# Reading probabilities off a semicircle

Two angular momenta, $l_1=4$ and $l_2=6$, both have zero $z$ projection. They couple to a total $l_3$, and reflection symmetry allows only even values of $l_3$. How likely is each?

A classical model gives an estimate. Draw the momenta as vectors of lengths $a=l_1+\tfrac12$ and $b=l_2+\tfrac12$ in the $xy$ plane, with every angle $\gamma$ between the triangle sides equally likely. The third side, $c$, represents $l_3+\tfrac12$. Half a turn of $b$ about $P$ covers all triangle shapes.

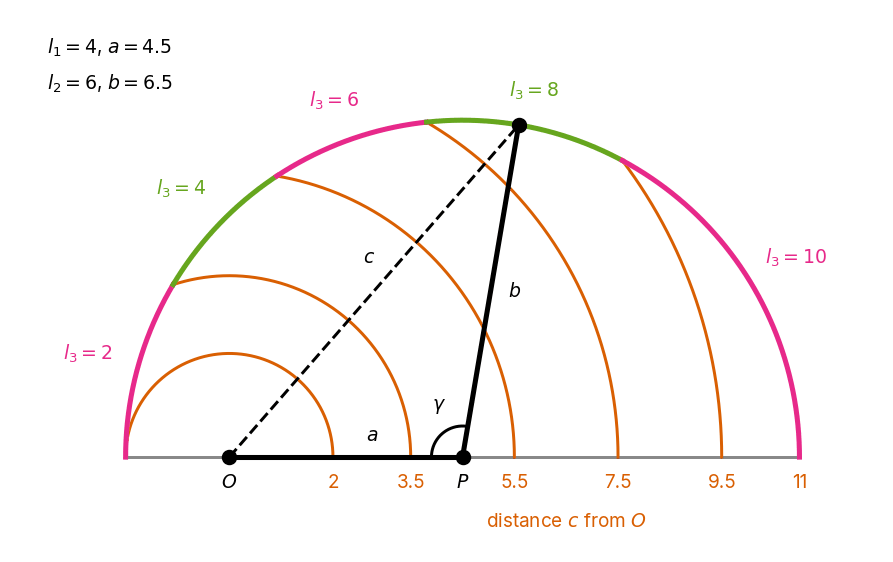

## Exercise

Use the figure and a protractor.

1. **Black triangle.** As $b$ turns, its tip runs along the coloured semicircle. What does the length of a piece of this curve tell you?
2. **Orange arcs.** They mark the limits in $c$ between neighbouring outcomes. To which $l_3$ does the drawn triangle belong? Compare the widths in $c$ of the five intervals.
3. **Coloured pieces.** Which $l_3$ is most probable, and how probable is it? Explain how this fits with the widths from part 2.

## Solution

**1.** The semicircle is centred on $P$, so equal lengths along it mean equal ranges of $\gamma$, and hence equal probabilities. Each coloured piece, divided by the whole semicircle, is the probability of its $l_3$.

**2.** The tip lies on the piece labelled $l_3=8$, so $c$ is between 7.5 and 9.5. The three inner intervals are 2 wide. The first and last are only 1.5 wide, because the triangle cannot close beyond $c=b-a=2$ or $c=a+b=11$.

**3.** The longest piece is the magenta one at the right, $l_3=10$. Put the protractor at $P$ and measure from the right-hand baseline to the point where this piece begins: about $62^\circ$. The probability is therefore

$$\frac{62^\circ}{180^\circ}\approx0.34 .$$

The cosine rule confirms the reading. At $c=9.5$,

$$\cos\gamma=\frac{4.5^2+6.5^2-9.5^2}{2(4.5)(6.5)}=-0.474,$$

so $\gamma\approx118^\circ$, which leaves $62^\circ$.

The most probable outcome thus has one of the narrowest intervals in $c$. Follow the orange arcs up to the semicircle: the 9.5 arc meets it at a shallower angle than the 5.5 arc does. Near the right end, the tip moves almost along a circle about $O$, so its distance from $O$ hardly changes while $\gamma$ changes a lot. A small range of $c$ then collects a large range of angles.

How good is the model? For this largest possible total, $l_3=l_1+l_2$, the exact quantum probability is

$$\frac{\binom{8}{4}\binom{12}{6}}{\binom{20}{10}}=\frac{70\cdot924}{184756}\approx0.350 .$$

Even at these small quantum numbers, an angle measured on paper comes within about 0.01 of it.